**Single-mode width of an energy-trapping electrode strip**

An electrode strip lowers the cutoff frequency of a resonator plate locally. A vibration between the lowered cutoff and the cutoff of the bare plate travels sideways under the strip and decays outside it, so it is trapped. The question is how wide the strip may be before a second mode is trapped.

**Model and result**

The strip covers |x| < L/2, and the bare plate extends to infinity on both sides. The mode has the fixed thickness profile of one plate branch, an amplitude u(x) and the time factor exp(−iωt). In each region the lateral dispersion is

ω² = ω_c² + c²k²

Under the strip the cutoff is ω_c = ω₁ and the coefficient is c = c₁. Outside they are ω₂ and c₂, with ω₂ > ω₁ and both coefficients real and positive. Replacing k² by −d²/dx² gives

c²u″ + (ω² − ω_c²)u = 0

At the strip edges u and c²u′ are continuous. A trapped mode is a nonzero solution with a finite integral of u² over all x. With D = ω₂² − ω₁², the result is:

Exactly one mode is trapped if and only if L√D/c₁ ≤ π.

With f = ω/2π, the largest single-mode width is therefore

L_max = πc₁/√D = c₁/(2√(f₂² − f₁²))

The outside coefficient c₂ does not enter this width.

**Derivation 1: matching the waves at the edges**

Step 1. Bound the frequency. For ω ≥ ω₂ the outside solutions are oscillating or linear in x, and no nonzero one has a finite integral of u². For ω ≤ ω₁, multiply the wave equation by u and integrate by parts. The edge terms cancel because u and c²u′ are continuous, which leaves

∫[c²u′² + (ω_c² − ω²)u²]dx = 0

Neither term is negative, so u′ = 0 everywhere, and the decay at infinity then gives u = 0. Trapped modes thus have ω₁ < ω < ω₂.

Step 2. Write the solutions. Define

k = √(ω² − ω₁²)/c₁ and κ = √(ω₂² − ω²)/c₂

The structure is symmetric about x = 0, so the even and odd parts of a solution are themselves solutions and can be counted separately. Under the strip they are cos kx and sin kx. Outside, both decay as exp(−κ|x|).

Step 3. Match at x = L/2. Dividing c²u′ by u on both sides of the edge gives

even: c₁²k tan(kL/2) = c₂²κ
odd: −c₁²k cot(kL/2) = c₂²κ

Step 4. Scale. Let θ = kL/2, Θ = L√D/(2c₁) and r = c₂/c₁. The definitions of k and κ give c₂κ = (2c₁/L)√(Θ² − θ²), so the conditions become

even: θ tan θ = r√(Θ² − θ²)
odd: −θ cot θ = r√(Θ² − θ²)

with 0 < θ < Θ.

Step 5. Count the roots for Θ ≤ π/2. The left side of the even condition rises from zero, while the right side falls from rΘ to zero. They cross exactly once. In the odd condition the left side is negative throughout 0 < θ < Θ, while the right side is positive, so there is no root. One mode is trapped.

Step 6. Count the roots for Θ > π/2. The even condition still has a root below π/2, because θ tan θ grows without bound there. For the odd condition, start at θ = π/2, where the left side is zero and the right side is positive. If Θ < π, the right side vanishes at θ = Θ while the left side is positive. If Θ ≥ π, the left side grows without bound as θ approaches π. In both cases the two sides cross, so an odd mode is trapped as well.

The single-mode condition is therefore Θ ≤ π/2, which is L√D/c₁ ≤ π.

**Derivation 2: counting modes by energy**

This route solves no matching condition. It uses the quadratic form

J[u] = ∫[c²u′² + (ω_c² − ω₂²)u²]dx

for continuous u with finite integrals of u² and u′². The wave equation with its edge conditions is the eigenvalue problem of a self-adjoint operator with eigenvalue ω². By Weyl's theorem its essential spectrum starts at ω₂², the cutoff of the bare plate. The min–max theorem then states that the number of trapped modes below ω₂ equals the largest dimension of a linear space of functions on which J is negative, apart from u = 0.

Step 1. At least one mode is trapped. Take u₁ = 1 under the strip and u₁ = exp[−ε(|x| − L/2)] outside, with ε > 0. The strip contributes −DL and the two tails together contribute c₂²ε:

J[u₁] = c₂²ε − DL

This is negative for ε < DL/c₂².

Step 2. Find the least slope energy of a zero-mean function. Let ∫u dx = 0 over the strip. Expand u in the functions cos[nπ(x + L/2)/L]. The zero mean removes n = 0, and every remaining term has a slope integral (nπ/L)² times its own square integral. Hence, over the strip,

∫u′²dx ≥ (π/L)² ∫u²dx

Step 3. At most one mode is trapped if L√D/c₁ ≤ π. Suppose J were negative on a two-dimensional space. The mean over the strip is one linear condition, so this space contains a nonzero u whose mean vanishes. For this u the outside contributes ∫c₂²u′²dx ≥ 0, and Step 2 gives

J[u] ≥ (c₁²π²/L² − D) ∫u²dx ≥ 0

with the integral taken over the strip. This contradicts the supposition. Together with Step 1, exactly one mode is trapped.

Step 4. At least two modes are trapped if L√D/c₁ > π. Take u₂ = sin(πx/L) under the strip, continued by exp[−ε(|x| − L/2)] on the right and by minus this function on the left. Then

J[u₂] = c₂²ε + (L/2)(c₁²π²/L² − D)

The bracket is negative, so J[u₂] < 0 for small enough ε. Since u₁ is even and u₂ is odd, their cross terms integrate to zero, and

J[αu₁ + βu₂] = α²J[u₁] + β²J[u₂] < 0

unless α = β = 0. The space is two-dimensional, so there are at least two trapped modes. This completes the second proof.

**Worked example: a 50 MHz blank**

Consider a model of a quartz blank with aluminium electrodes. The cutoff under the strip is f₁ = 50 MHz. The other parameters are assumed: f₂ = 50.5 MHz, c₁ = 4000 m/s and c₂ = 4200 m/s. The resulting widths and frequencies belong to this model.

The largest single-mode width is L_max = 0.282 mm. Two strips, one on each side of this limit, show the change:

| Strip width (mm) | Θ | Trapped modes | Frequencies (MHz) |
|---|---|---|---|
| 0.2 | 1.11 | 1 | 50.26 (even) |
| 0.4 | 2.23 | 2 | 50.12 (even), 50.41 (odd) |

The frequencies follow from the roots θ of Derivation 1 through

f² = f₁² + [c₁θ/(πL)]²

For the wider strip Θ lies between π/2 and π. The even condition has no root above π/2 there, because tan θ is negative. The left side of the odd condition has the slope (2θ − sin 2θ)/(2 sin²θ), which is positive, while the right side falls. There is thus one odd root, and the total is two.

The plot below shows the strip width at which the lowest even and the lowest odd mode have a given frequency, with f₁ = 50 MHz, f₂ = 50.5 MHz, c₁ = 4000 m/s and c₂ = 4200 m/s held fixed. The horizontal line of the narrower strip meets only the even curve, while that of the wider strip meets both, at the frequencies in the table. The odd curve comes down to L_max = 0.282 mm just at the cutoff f₂ of the bare plate, so a narrower strip traps no odd mode.

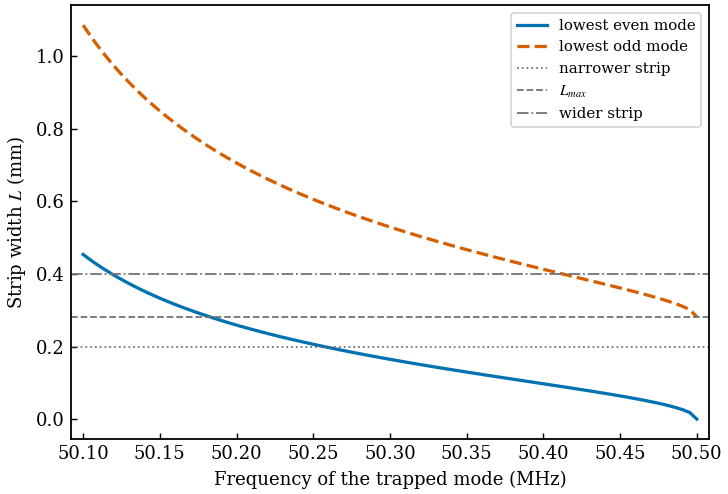

For design, the formula for L_max shows the trade-off: at fixed f₁ and c₁, a larger cutoff difference requires a narrower strip to keep a single trapped mode.

**What each route assumes**

Both routes assume a lossless plate described by one lateral coordinate and one branch, with the stated dispersion and edge conditions. Both take the bare plate as unbounded.

Derivation 1 also uses constant coefficients in each region, which give the sine, cosine and exponential solutions, and equal bare regions on the two sides, which allow the split into even and odd modes. In return it supplies the frequencies.

Derivation 2 relies on self-adjointness, Weyl's theorem and the min–max theorem. Its trial functions use the same constant coefficients and the same symmetry. Its upper bound in Step 3 needs less: of the outside, it uses that the contribution to J is not negative and that the essential spectrum starts at ω₂². This route counts the modes without finding their frequencies.